# Core spin polarisation and the contact spin density

An unpaired electron has an exchange interaction with the core electrons of its own spin and none with those of the opposite spin. We derive, to first order, the spin density that this difference induces in a closed core, and then the contact hyperfine coupling that follows from it. At each **Predict**, write down an answer before you read on.

## 1. Premises and notation

1. The electrons occupy a single determinant. The Hamiltonian is nonrelativistic, the nuclei are fixed, and the orbitals are real, orthonormal and expanded in a finite basis.
2. The reference is the restricted open-shell Hartree–Fock determinant. It has doubly occupied core orbitals $i,j$, one $\alpha$ electron in the orbital $s$, and empty orbitals $a,b$, so that $S=M_S=1/2$. Its energy is stationary among determinants of this form.
3. The orbital $\phi_s$ is held fixed, while the $\alpha$ and $\beta$ cores rotate into the empty orbitals by equal and opposite amounts.
4. The spin density is kept to first order in the rotation amplitudes, and the energy to second order.

We use atomic units, except for the magnetic formulas of Section 7, which are in SI. The indices $p,q,u,v$ run over all orbitals, and

$$(pq|uv)=\iint\frac{\phi_p(\mathbf r)\phi_q(\mathbf r)\,\phi_u(\mathbf r')\phi_v(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

For a symmetric matrix $P$, define the Coulomb and exchange matrices

$$J[P]_{pq}=\sum_{uv}(pq|uv)P_{uv},\qquad K[P]_{pq}=\sum_{uv}(pu|vq)P_{uv}.$$

Let $P^\sigma$ project on the occupied orbitals of spin $\sigma$, let $P=P^\alpha+P^\beta$, and let $h$ be the one-electron Hamiltonian. The Slater–Condon rules give the electronic energy

$$E=\operatorname{tr}hP+\tfrac12\operatorname{tr}PJ[P]-\tfrac12\sum_\sigma\operatorname{tr}P^\sigma K[P^\sigma].\tag{1}$$

The spin density is the $\alpha$ density minus the $\beta$ density:

$$\rho_{\rm spin}(\mathbf r)=\sum_{pq}(P^\alpha-P^\beta)_{pq}\,\phi_p(\mathbf r)\phi_q(\mathbf r).\tag{2}$$

Because (1) is quadratic in the projectors, its expansion in their changes ends after the quadratic terms:

$$\Delta E=\sum_\sigma\operatorname{tr}F^\sigma\Delta P^\sigma+\tfrac12\operatorname{tr}\Delta P\,J[\Delta P]-\tfrac12\sum_\sigma\operatorname{tr}\Delta P^\sigma K[\Delta P^\sigma].\tag{3}$$

Here $F^\sigma=h+J[P]-K[P^\sigma]$ is the Fock operator of spin $\sigma$, evaluated for the reference.

## 2. The perturbation

In the reference, $P^\beta=P_c$ and $P^\alpha=P_c+P_s$, where $P_c$ projects on the core and $P_s=|s\rangle\langle s|$. The core cancels from (2), which leaves $\rho_{\rm spin}=\phi_s^2$.

> **Predict.** Which term distinguishes $F^\alpha$ from $F^\beta$? How far does each lie from their average?

The Coulomb term contains the total density and is the same for both spins. The exchange term differs by $K_s=K[P_s]$, whose elements are $(ps|sq)$. The spin-averaged operator is therefore

$$F^0=h+2J[P_c]-K[P_c]+J[P_s]-\tfrac12K_s,$$

and the two Fock operators are

$$F^\alpha=F^0-\tfrac12K_s,\qquad F^\beta=F^0+\tfrac12K_s.\tag{4}$$

The perturbation is $\mp K_s/2$, with the upper sign for $\alpha$.

## 3. Which rotations are driven?

Rotate an occupied orbital $p$ of spin $\sigma$ through a small angle $t$ into an orbital $q$ that is unoccupied for that spin. To first order, $P^\sigma$ changes by $t(|q\rangle\langle p|+|p\rangle\langle q|)$. By (3), the energy changes by $2tF^\sigma_{qp}$.

> **Predict.** Three kinds of rotation preserve the restricted form: core with empty, $s$ with empty, and core with $s$. What does stationarity require for each?

A core–empty rotation acts on both spins, so the sum $F^\alpha_{ai}+F^\beta_{ai}$ must vanish. An $s$–empty rotation moves one $\alpha$ electron. A core–$s$ rotation leaves the occupied $\alpha$ space unchanged, because both orbitals belong to it, but it changes the occupied $\beta$ space. Premise 2 thus requires

$$F^0_{ai}=0,\qquad F^\alpha_{as}=0,\qquad F^\beta_{si}=0.\tag{5}$$

Now let the two spins move independently. The last two conditions show that no first-order energy change drives $s\to a$ for $\alpha$ or $i\to s$ for $\beta$. The first condition, combined with (4), leaves

$$F^\alpha_{ai}=-\tfrac12k_{ai},\qquad F^\beta_{ai}=+\tfrac12k_{ai},\qquad k_{ai}=(as|si).\tag{6}$$

The energy gradient is equal and opposite for the two cores, so it lies within the family of rotations chosen in premise 3.

The choice of reference matters here. If all orbitals, including $\phi_s$, were eigenfunctions of $F^0$, the elements $F^\alpha_{as}=-\tfrac12(as|ss)$ and $F^\beta_{si}=\tfrac12(ss|si)$ would remain and would drive further terms. Conditions (5) remove them.

Rotations within the core, or within the empty space, leave the determinant unchanged. We use them to diagonalise these two blocks of $F^0$, with eigenvalues $\varepsilon_i$ and $\varepsilon_a$. Since $F^0_{ai}=0$, the operator $F^0$ is then diagonal in the space orthogonal to $\phi_s$. We take $\varepsilon_a>\varepsilon_i$ for every pair as a further premise.

## 4. The uncoupled response

In the *uncoupled* treatment the Fock operators keep their reference values while the core orbitals respond. Write

$$\phi_i^{\alpha}=\phi_i+\sum_a x_{ai}\phi_a,\qquad \phi_i^{\beta}=\phi_i-\sum_a x_{ai}\phi_a.$$

Mixing among the core orbitals is omitted because it does not change the projectors.

> **Predict.** Find $x_{ai}$ from first-order perturbation theory. Then count the factors of 2 between $x_{ai}$ and the spin density.

For the $\alpha$ core the perturbation is $-K_s/2$, so

$$x_{ai}=\frac{-\tfrac12k_{ai}}{\varepsilon_i-\varepsilon_a}=\frac{k_{ai}}{2(\varepsilon_a-\varepsilon_i)}.\tag{7}$$

The perturbation $+K_s/2$ gives the opposite amplitude for $\beta$, as written above. Squaring the orbitals gives, to first order,

$$(\phi_i^{\alpha,\beta})^2=\phi_i^2\pm2\sum_a x_{ai}\,\phi_i\phi_a.$$

The changes cancel in the sum, so the charge density is unchanged to this order. They add in the difference:

$$\rho_{\rm spin}(\mathbf r)=\phi_s(\mathbf r)^2+4\sum_{ia}x_{ai}\,\phi_i(\mathbf r)\phi_a(\mathbf r).\tag{8}$$

One factor of 2 comes from squaring and one from the two spins. Inserting (7), which carries the factor $1/2$ of the perturbation, gives the uncoupled result

$$\boxed{\rho_{\rm spin}(\mathbf r)=\phi_s(\mathbf r)^2+2\sum_{ia}\frac{(as|si)}{\varepsilon_a-\varepsilon_i}\,\phi_i(\mathbf r)\phi_a(\mathbf r).}\tag{9}$$

## 5. The coupled response

A polarised core changes its own Fock operators. The *coupled* treatment includes this change by making the energy stationary with respect to the amplitudes.

> **Predict.** Will the feedback come from the Coulomb term, the exchange term, or both?

To keep the orbitals orthonormal through second order, define

$$X=\sum_{ia}x_{ai}|a\rangle\langle i|,\qquad \kappa=X-X^{\mathsf T},$$

and rotate the $\alpha$ and $\beta$ cores with the orthogonal matrices $e^{\kappa}$ and $e^{-\kappa}$. Both leave $\phi_s$ fixed. The commutator expansion of $e^{\pm\kappa}P_ce^{\mp\kappa}$ is

$$P_c\pm[\kappa,P_c]+\tfrac12[\kappa,[\kappa,P_c]]+\dots$$

Using $XP_c=X$, $P_cX=0$ and $X^2=0$, we obtain

$$\Delta P^{\alpha,\beta}=\pm D+W,\qquad D=X+X^{\mathsf T},\qquad W=XX^{\mathsf T}-X^{\mathsf T}X.$$

The matrix $D$ is of first order and $W$ is of second order. Since $P^\alpha-P^\beta=P_s+2D$, equation (8) still holds. Now evaluate the three terms of (3) in turn.

**Fock term.** By (4), $F^\alpha-F^\beta=-K_s$ and $F^\alpha+F^\beta=2F^0$. Hence this term is

$$-\operatorname{tr}K_sD+2\operatorname{tr}F^0W=-2\sum_{ia}k_{ai}x_{ai}+2\sum_{ia}(\varepsilon_a-\varepsilon_i)x_{ai}^2.$$

**Coulomb term.** The total change $\Delta P=2W$ is of second order. The Coulomb term is quadratic in it, so it is of fourth order and drops out under premise 4.

**Exchange term.** Each spin contributes $-\tfrac12\operatorname{tr}DK[D]$. The definition of $K$ gives

$$K[D]_{ai}=\sum_{jb}\big[(ab|ij)+(aj|bi)\big]x_{bj}.$$

The $ai$ and $ia$ elements contribute equally to the trace, so the two spins together give $-2\sum_{ia}x_{ai}K[D]_{ai}$. The feedback therefore comes from exchange.

Collect the amplitudes and sources into vectors $x$ and $k$, labelled by the pair $ai$. Then

$$\Delta E=-2k^{\mathsf T}x+2x^{\mathsf T}Mx,\qquad M=A+B,\tag{10}$$

where we define the triplet matrices with the signs

$$A_{ai,bj}=(\varepsilon_a-\varepsilon_i)\delta_{ab}\delta_{ij}-(ab|ij),\qquad B_{ai,bj}=-(aj|bi).$$

The name *triplet* refers to the opposite signs of the $\alpha$ and $\beta$ rotations: such an excitation of a closed core carries spin 1.

> **Predict.** Minimise (10). What replaces the energy denominator in (9)?

Take $M$ to be positive definite, so that (10) has a unique minimum. Its gradient is $-2k+4Mx$, which vanishes at

$$x=\tfrac12M^{-1}k,\qquad \Delta E=-\tfrac12k^{\mathsf T}M^{-1}k.\tag{11}$$

Substitution in (8) gives the coupled result

$$\boxed{\rho_{\rm spin}(\mathbf r)=\phi_s(\mathbf r)^2+2\sum_{ia,jb}\phi_i(\mathbf r)\phi_a(\mathbf r)\,\big[(A+B)^{-1}\big]_{ai,bj}\,(bs|sj).}\tag{12}$$

Deleting the two-electron integrals from $A$ and $B$ makes $M$ diagonal and recovers (9).

## 6. Three consequences

> **Predict.** Does polarisation change the integral of the spin density? Must the spin density vanish where $\phi_s$ does?

**The net spin is unchanged.** Every product $\phi_i\phi_a$ integrates to zero by orthogonality, so $\int\rho_{\rm spin}\,d^3r=1$. A polarisation term that is positive in one region must be negative in another.

**The density can be non-zero on a node.** If $\phi_s(\mathbf r_0)=0$, the first term of (9) or (12) vanishes at $\mathbf r_0$. The second term has no factor $\phi_s(\mathbf r_0)$: the unpaired orbital enters it through integrals over all space. The spin density on the node is then the polarisation term alone, which may have either sign.

**The determinant is not a pure doublet.** For a determinant with $N_\beta$ electrons of spin $\beta$, the standard spin formula is

$$\langle\mathbf S^2\rangle=M_S(M_S+1)+N_\beta-\operatorname{tr}P^\alpha P^\beta.$$

Because both matrices are projectors, $\operatorname{tr}(P^\alpha-P^\beta)^2=2N_\beta+1-2\operatorname{tr}P^\alpha P^\beta$. The same trace equals $\operatorname{tr}(P_s+2D)^2=1+8x^{\mathsf T}x$. Comparing the two gives, through second order,

$$\langle\mathbf S^2\rangle=\tfrac34+4x^{\mathsf T}x.\tag{13}$$

## 7. From spin density to contact coupling

We add three premises. The nucleus is a point dipole at $\mathbf R_N$. Its interaction with the electron spins is treated to first order within an orbitally nondegenerate multiplet of spin $S$. The spin density of our determinant stands for that of the member with $M_S=S$.

Measure spins in units of $\hbar$. The nuclear moment is $\mathbf m=g_N\mu_N\mathbf I$, and electron $n$ has the moment $-g\mu_B\mathbf S_n$, with $g>0$. Here $\mu_B$ and $\mu_N$ are the Bohr and nuclear magnetons.

With the origin at the nucleus, the vector potential is $\mathbf A_N=\mu_0\,\mathbf m\times\hat{\mathbf r}/(4\pi r^2)$. Weight its field $\mathbf B_N=\nabla\times\mathbf A_N$ with a spherical function $f(r)$ that vanishes at infinity, and integrate by parts:

$$\int f\,\mathbf B_N\,d^3r=-\frac{\mu_0}{4\pi}\int_0^\infty f'(r)\,dr\int\hat{\mathbf r}\times(\mathbf m\times\hat{\mathbf r})\,d\Omega=\frac{2\mu_0}{3}f(0)\,\mathbf m.$$

The radial integral is $-f(0)$ and the angular integral is $8\pi\mathbf m/3$. The isotropic part of the field is thus $(2\mu_0/3)\,\mathbf m\,\delta(\mathbf r)$. The energy of the electron moments in this field is the Fermi contact operator

$$H_{\rm c}=\frac{2\mu_0}{3}g\mu_Bg_N\mu_N\sum_n\delta(\mathbf r_n-\mathbf R_N)\,\mathbf S_n\cdot\mathbf I.$$

> **Predict.** We want the form $H_{\rm c}=a_{\rm iso}\,\mathbf S\cdot\mathbf I$. What factor containing $S$ must accompany the spin density?

The sum $\sum_n\delta(\mathbf r_n-\mathbf R_N)\mathbf S_n$ is a vector under spin rotations. By the Wigner–Eckart theorem it is proportional to $\mathbf S$ within the multiplet. Fix the constant in the state $M_S=S$. Each $\alpha$ electron counts $+1/2$ and each $\beta$ electron $-1/2$, so the $z$ component has the expectation value $\rho_{\rm spin}(\mathbf R_N)/2$, while $\langle S_z\rangle=S$. Therefore

$$\boxed{a_{\rm iso}=\frac{2\mu_0}{3}\,g\mu_B\,g_N\mu_N\,\frac{\rho_{\rm spin}(\mathbf R_N)}{2S}.}\tag{14}$$

This is an energy, and $a_{\rm iso}/2\pi\hbar$ is the corresponding frequency. For one unpaired electron $2S=1$. A nucleus on a node of $\phi_s$ has a contact coupling whenever the polarisation term is non-zero there.

## 8. Illustration: lithium, $1s^22s\;{}^2S$

Take $Z$ = 3, with $i=1s$ and $s=2s$. Since $\phi_s$ is spherical, $K_s$ connects the core to spherical empty orbitals and to no others. We use six basis functions,

$$\chi_\mu(r)=\frac{e^{-\zeta_\mu r}}{\sqrt{8\pi}},\qquad \zeta_\mu=\zeta_0\,\eta^\mu,\qquad \mu=0,\dots,5,$$

with the assumed values $\zeta_0$ = 0.6 and $\eta$ = 1.6. For the nucleus we assume $g_N$ = 1; the coupling scales in proportion to it. All numbers below belong to this model.

Put $w=\zeta_\mu+\zeta_\nu$ and $w'=\zeta_\lambda+\zeta_\tau$. Radial integration, with $1/|\mathbf r-\mathbf r'|$ replaced by its spherical average $1/\max(r,r')$, gives

$$\langle\chi_\mu|\chi_\nu\rangle=\frac1{w^3},\qquad h_{\mu\nu}=\frac{\zeta_\mu\zeta_\nu-Zw}{2w^3},\qquad (\mu\nu|\lambda\tau)=\frac{w^2+3ww'+w'^2}{2w^2w'^2(w+w')^3}.$$

We solve conditions (5) by iteration until their residuals are below 1 × 10⁻⁴ hartree. The reference has the energy -7.4326 hartree. In atomic units, its core amplitude at the nucleus is $\phi_i(0)$ = 2.617, and its unpaired density there is $\phi_s(0)^2$ = 0.172.

Four empty orbitals remain, and we choose their signs so that $\phi_a(0)>0$. With one core orbital the coupled matrix reduces to

$$M_{ab}=(\varepsilon_a-\varepsilon_i)\delta_{ab}-(ab|ii)-(ai|bi).$$

Its lowest eigenvalue is 2.28 hartree, so it is positive definite, as (11) requires. The ingredients and amplitudes, in atomic units, are:

| $a$ | $\varepsilon_a-\varepsilon_i$ | $k_{ai}$ | $\phi_a(0)$ | $x_{ai}$ from (7) | $x_{ai}$ from (11) |
|---|---|---|---|---|---|
| 1 | 2.72 | 0.00355 | 0.383 | 6.52 × 10⁻⁴ | 9.49 × 10⁻⁴ |
| 2 | 3.90 | 0.00832 | 1.79 | 0.00107 | 0.00157 |
| 3 | 9.45 | 0.0100 | 1.66 | 5.30 × 10⁻⁴ | 7.69 × 10⁻⁴ |
| 4 | 48.6 | 0.00288 | 18.9 | 2.96 × 10⁻⁵ | 4.40 × 10⁻⁵ |

> **Predict.** Form $4\phi_i(0)\sum_a\phi_a(0)x_{ai}$ for each set of amplitudes. Does the core add to the unpaired density at the nucleus or subtract from it?

Equations (8) and (14), with $g$ = 2.0023 and densities in units of $a_0^{-3}$ ($a_0$ is the Bohr radius), give:

| Treatment | Core term | $\rho_{\rm spin}(0)$ | $a_{\rm iso}/2\pi\hbar$ in MHz |
|---|---|---|---|
| Restricted reference | 0 | 0.172 | 137 |
| Uncoupled, (9) | 0.0378 | 0.209 | 168 |
| Coupled, (12) | 0.0553 | 0.227 | 182 |

The core term is positive, so the $\alpha$ core is denser at the nucleus than the $\beta$ core. Exchange feedback makes the term larger. The coupled core term is 32.2 % of the unpaired density at the nucleus.

Equation (11) gives an energy change of −2.42 × 10⁻⁵ hartree; inserting the rotated orbitals directly into (1) gives −2.42 × 10⁻⁵ hartree. By (13), $\langle\mathbf S^2\rangle$ exceeds $3/4$ by 1.58 × 10⁻⁵. Both changes are of second order in the amplitudes, whereas the change in the contact density is of first order.

> **Predict.** The core term is positive at the nucleus and integrates to zero. What might you find on the radial node of the $2s$ orbital?

The orbital $\phi_s$ changes sign at $r$ = 0.831 $a_0$, where the restricted reference has zero spin density. There (12) gives $\rho_{\rm spin}$ = −4.09 × 10⁻⁴ $a_0^{-3}$. The value is negative: on the node of the unpaired $\alpha$ orbital, the polarised core leaves an excess of $\beta$ spin.

A positive lobe near the nucleus gives way to a negative lobe farther out when the core term of (12), weighted by $4\pi r^2$, is plotted against $r$ for $Z$ = 3 in the same six-function basis. The positive and negative areas cancel, because polarisation leaves the net spin unchanged. The node of $\phi_s$, marked at 0.831 $a_0$, lies in the negative lobe.

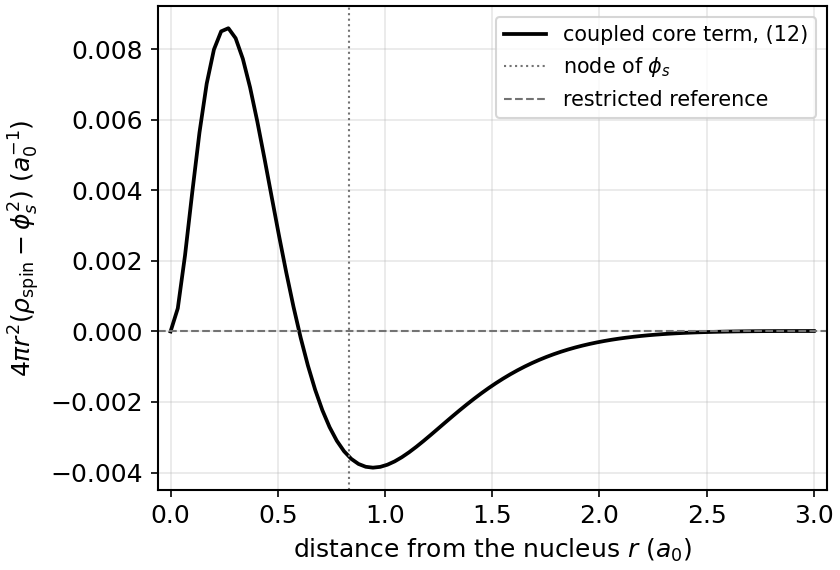

